# Unselected-cell power under V/2 and V/3 bias: response to six changes

I start from a 16 by 16 crossbar of ohmic HfO$_2$ memory cells, with $V$ = 1 V across one selected cell. Which bias scheme, V/2 or V/3, dissipates less in the unselected cells, and how does the answer respond when I change one thing at a time? I give each cell an assumed conductance $G$ = 0.1 mA/V, so every power below belongs to this model array.

## Premises and the crossover condition

The array has $N$ rows and $N$ columns, with $N\ge 2$. The wires have no resistance, and each line is held at a fixed potential by a source. I count the steady-state dissipation in the cells, and no cell changes its state during the access.

The cell voltage $v$ is the row potential minus the column potential. All cells share one characteristic $I(v)$, which is positive for $v>0$ and odd: $I(-v)=-I(v)$. A cell dissipates $vI(v)$, which is then even in $v$.

In both schemes the selected row is at $V$ and the selected column at 0. Under V/2 bias all other lines are at $V/2$. Under V/3 bias the other rows are at $V/3$ and the other columns at two thirds of $V$. Subtracting potentials gives the cell voltages:

| Cells | Number | V/2 bias | V/3 bias |
|---|---|---|---|
| Selected | 1 | $V$ | $V$ |
| Rest of the selected row | $N-1$ | $V/2$ | $V/3$ |
| Rest of the selected column | $N-1$ | $V/2$ | $V/3$ |
| All others | $(N-1)^2$ | 0 | $-V/3$ |

The selected cell dissipates $VI(V)$ in either scheme, so I leave it out of the comparison. Under V/2 bias, $2(N-1)$ unselected cells each dissipate $(V/2)I(V/2)$. Under V/3 bias, all $N^2-1$ unselected cells each dissipate $(V/3)I(V/3)$; this is the step that uses oddness. I call the totals $P_2$ and $P_3$:

$$P_2=(N-1)\,V\,I(V/2),\qquad P_3=(N^2-1)\,\frac{V}{3}\,I(V/3). \tag{1}$$

With $N^2-1=(N-1)(N+1)$, their ratio is

$$\rho\equiv\frac{P_3}{P_2}=\frac{N+1}{2}\cdot\frac{2}{3k}=\frac{N+1}{3k},\qquad k\equiv\frac{I(V/2)}{I(V/3)}. \tag{2}$$

V/3 bias wins, meaning $\rho<1$, if and only if

$$N+1<3\,\frac{I(V/2)}{I(V/3)}. \tag{3}$$

I reason with the two factors in (2). The first, $(N+1)/2$, is a count factor: V/3 bias puts a voltage on more cells. The second, $2/(3k)$, is the ratio of the powers in one biased cell. To predict a response, I ask which factor the change acts on.

## The base case

For $I=Gv$ I have $k=3/2$, and the per-cell factor is $4/9$. Equations (1) and (2) become

$$P_2=\frac{N-1}{2}\,GV^2,\qquad P_3=\frac{N^2-1}{9}\,GV^2,\qquad \rho=\frac{2(N+1)}{9}. \tag{4}$$

V/2 bias loads 30 unselected cells and V/3 bias loads 255. The powers are $P_2$ = 0.750 mW and $P_3$ = 2.83 mW, so $\rho$ = 3.78. V/2 bias wins. To reverse this, a change has to divide $\rho$ by more than 3.78.

## Change 1: halve the conductance, or halve the voltage

**Expectation.** Each cell dissipates $Gv^2$, and each $v$ is a fixed fraction of $V$. Halving $G$ should halve both powers, and halving $V$ should cut both to a quarter. Neither the count factor nor the per-cell factor moves, so I expect no response in $\rho$.

**Calculation.** With $G$ halved, (4) gives $P_2$ = 0.375 mW and $P_3$ = 1.42 mW. With $V$ halved instead, it gives 0.188 mW and 0.708 mW. In both cases $\rho$ stays at 3.78, because $GV^2$ cancels. For ohmic cells, the choice of scheme is independent of conductance and voltage.

## Change 2: double the side of the array

**Expectation.** Under V/2 bias the loaded cells lie along two lines, whereas under V/3 bias they fill the area. I expect $P_2$ to grow about twofold, $P_3$ about fourfold and $\rho$ about twofold, further in favour of V/2 bias.

**Calculation.** Doubling $N$ in (1) and (2) multiplies $P_2$, $P_3$ and $\rho$, in that order, by

$$2+\frac{1}{N-1},\qquad 4+\frac{3}{N^2-1},\qquad 2-\frac{1}{N+1}.$$

The currents cancel, so these factors hold for any characteristic that meets the premises. Going from $N$ = 16 to 32, they are 2.07, 4.01 and 1.94, and $\rho$ becomes 7.33.

In the other direction, (3) with $k=3/2$ requires $N<7/2$. A square ohmic array with one selected cell therefore favours V/3 bias for $N=2$ and $N=3$, where $\rho$ is $2/3$ and $8/9$. At $N=4$ the ratio is already $10/9$.

## Change 3: select several cells in one row

I return to the base array and hold $m$ = 8 columns at 0, so that $m$ cells of the selected row see $V$. These cells dissipate the same power in both schemes, and I again leave them out.

**Expectation.** Under V/2 bias each added column brings another line of cells at $V/2$. The number of loaded lines goes from two to $m+1$, so $P_2$ should rise by a factor of about $(m+1)/2$ = 4.5. Under V/3 bias every unselected cell was loaded already, so $P_3$ should fall slightly as a few cells join the selected set. I predict $\rho$ near 0.84, which reverses the verdict.

**Calculation.** Under V/2 bias there are $N-m$ cells at $V/2$ in the selected row and $m(N-1)$ in the selected columns, making $N+m(N-2)$. Under V/3 bias all $N^2-m$ unselected cells have $|v|=V/3$. For ohmic cells,

$$P_2=\left[N+m(N-2)\right]\frac{GV^2}{4},\qquad P_3=(N^2-m)\,\frac{GV^2}{9},$$

$$\rho=\frac{4\,(N^2-m)}{9\left[N+m(N-2)\right]}. \tag{5}$$

Setting $m=1$ recovers (4). For my case $P_2$ is multiplied by 4.27 and $P_3$ by 0.973, giving $\rho$ = 0.861. My estimate for $P_2$ was high because it counted the $m-1$ newly selected cells among the loaded cells of the row.

Solving (5) for $\rho<1$ gives

$$m>\frac{N(4N-9)}{9N-14}.$$

The right side is 6.77, so V/3 bias wins from 7 selected cells upward. The cells are unchanged, and the whole reversal comes from the count factor.

## Change 4: curve the characteristic

I go back to one selected cell and replace the ohmic law by the odd model law

$$I(v)=GV_1\,\frac{\sinh(v/V_0)}{\sinh(V_1/V_0)},$$

where $V_1$ = 1 V is the base voltage and $V_0$ = 0.08 V is an assumed voltage scale. At $V=V_1$ the selected cell carries the same current as before. I define $y=V/(6V_0)$, which here equals 2.08. The arguments of the hyperbolic sine at $V/3$, $V/2$ and $V$ are then $2y$, $3y$ and $6y$.

**Expectation.** The new curve is convex for $v>0$ and meets the ohmic line at 0 and $V_1$. It lies below that line in between, so both powers must fall. For the size, I replace each hyperbolic sine by its growing exponential. Then $I(V/2)$ goes from $1/2$ to $e^{-3y}$ of the selected current, and $I(V/3)$ goes from $1/3$ to $e^{-4y}$ of it.

So $P_2$ should be multiplied by about $2e^{-3y}$ = 0.0039 and $P_3$ by about $3e^{-4y}$ = 7.2 × 10⁻⁴. The same replacement gives $k\approx e^y$ = 8.03, which exceeds the value $(N+1)/3$ = 5.67 required by (3). I predict that V/3 bias wins, with $\rho$ near 0.71.

**Calculation.** With the full law, (1) gives factors of 0.00386 for $P_2$ and 7.21 × 10⁻⁴ for $P_3$. The current ratio is

$$k=\frac{\sinh 3y}{\sinh 2y}=e^{y}\,\frac{1-e^{-6y}}{1-e^{-4y}}. \tag{6}$$

This gives $k$ = 8.03 and $\rho$ = 0.705. Equation (6) also bounds the error of my estimate: $k$ exceeds $e^y$ by a fraction smaller than $1/(e^{4y}-1)$, here 2.4 × 10⁻⁴.

To find how much curvature the reversal needs, I use $\sinh 3y=\sinh y\,(4\cosh^2y-1)$ and $\sinh 2y=2\sinh y\cosh y$. They give

$$k=u-\frac1u,\qquad u=2\cosh y.$$

Thus $k$ rises monotonically and without bound from the ohmic value $3/2$ at $y\to0$. For $N\ge4$ there is a single crossing, at $k=K\equiv(N+1)/3$. The positive root of $u^2-Ku-1=0$ places it at

$$y_*=\operatorname{arcosh}\frac{K+\sqrt{K^2+4}}{4}. \tag{7}$$

For my array $y_*$ = 1.73. At the base voltage, V/3 bias wins for $V_0<V_1/(6y_*)$ = 0.0961 V.

## Change 5: halve the voltage on the curved cell

I keep the law of Change 4, with $V_0$ and $V_1$ fixed, and lower the applied voltage to $V=V_1/2$. In this section $y_1=V_1/(6V_0)$ denotes the value of $y$ before the change.

**Expectation.** The loaded cells lose $V_1/4$ under V/2 bias and $V_1/6$ under V/3 bias. On an exponential curve the larger loss of voltage gives the larger fractional loss of current, so $P_2$ should fall more steeply than $P_3$ and $\rho$ should rise.

Including the factor $1/2$ from the voltage itself, I estimate factors of $\tfrac{1}{2}\,e^{-3y_1/2}$ = 0.022 for $P_2$ and $\tfrac{1}{2}\,e^{-y_1}$ = 0.062 for $P_3$. Then $\rho$ should grow by about $e^{y_1/2}$ = 2.83, enough to hand the advantage back to V/2 bias.

**Calculation.** Relative to Change 4, equation (1) multiplies $P_2$ by 0.0219 and $P_3$ by 0.0613. Equation (6) at $y=y_1/2$ gives $k$ = 2.87, so $\rho$ grows by a factor of 2.80 to 1.97.

By (7), the two schemes tie at $V=6V_0y_*$ = 0.832 V. This model array favours V/3 bias above that voltage and V/2 bias below it. The halving that left $\rho$ unchanged in Change 1 now reverses the verdict, because $k$ has become a function of $V$.

Putting the current ratio (6) into (2) gives $\rho$ at any applied voltage, and I plot it for $N$ = 16 and $V_0$ = 0.08 V beside the constant ohmic value of 3.78. The curved cell starts from that value at low voltage and falls through $\rho=1$ at 0.832 V. The two marked points lie on opposite sides of this tie: Change 4 at $\rho$ = 0.705, where V/3 bias wins, and Change 5 at $\rho$ = 1.97, where V/2 bias wins.

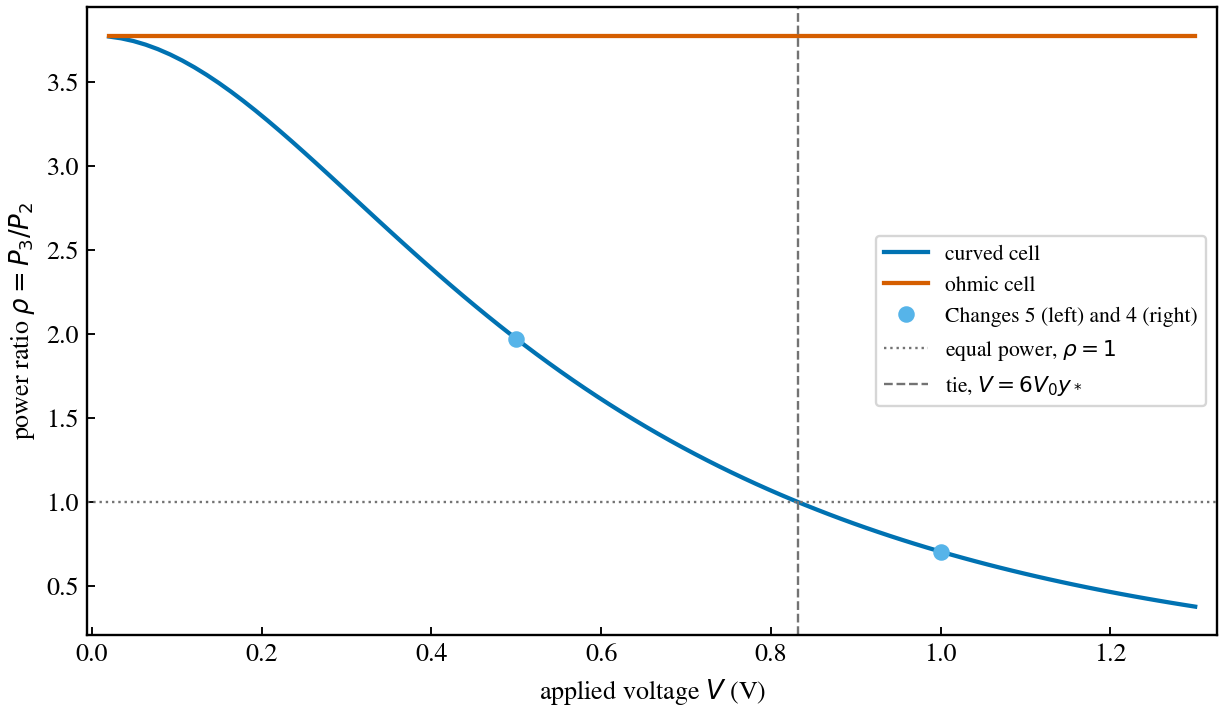

## Change 6: make the cell rectify

Starting again from the base case, I keep $I=Gv$ for $v\ge0$ and take $I=Gv/r$ for $v<0$, with an assumed rectification ratio $r$ = 10. This leaves $k$ at $3/2$ but removes the premise of oddness, so I have to go back from (3) to the table of cell voltages.

**Expectation.** No cell has a negative voltage under V/2 bias, so $P_2$ should not respond. Under V/3 bias, 225 of the 255 unselected cells are reversed, and they account for about nine tenths of the base power. Dividing their share by $r$ and keeping the forward share should leave about a fifth of $P_3$. I predict $\rho$ near 0.76.

**Calculation.** Summing the forward and reversed cells separately,

$$P_3=\left[2(N-1)+\frac{(N-1)^2}{r}\right]\frac{GV^2}{9},\qquad \rho=\frac29\left(2+\frac{N-1}{r}\right). \tag{8}$$

Setting $r=1$ recovers (4). For my case $P_3$ is multiplied by 0.206, and $\rho$ = 0.778.

From (8), V/3 bias wins for $r>2(N-1)/5$, which is 6 for this array. As $r\to\infty$, $\rho$ tends to $4/9$ for any $N$. In that limit both schemes dissipate in the same $2(N-1)$ unselected cells, and the per-cell factor is all that remains.

## The responses side by side

| Case | $P_2$ (mW) | $P_3$ (mW) | $\rho$ | Lower power |
|---|---|---|---|---|
| Base | 0.750 | 2.83 | 3.78 | V/2 |
| $G$ halved | 0.375 | 1.42 | 3.78 | V/2 |
| $V$ halved | 0.188 | 0.708 | 3.78 | V/2 |
| $N$ doubled | 1.55 | 11.4 | 7.33 | V/2 |
| 8 cells selected | 3.20 | 2.76 | 0.861 | V/3 |
| Curved cell | 0.00290 | 0.00204 | 0.705 | V/3 |
| Curved cell, $V$ halved | 6.35 × 10⁻⁵ | 1.25 × 10⁻⁴ | 1.97 | V/2 |
| Rectifying cell | 0.750 | 0.583 | 0.778 | V/3 |

The three cases in which V/3 bias wins get there by different routes. Selecting more cells raises $P_2$ past a nearly unchanged $P_3$. Curvature lowers both powers, and $P_3$ by the larger factor. Rectification lowers $P_3$ and leaves $P_2$ where it was.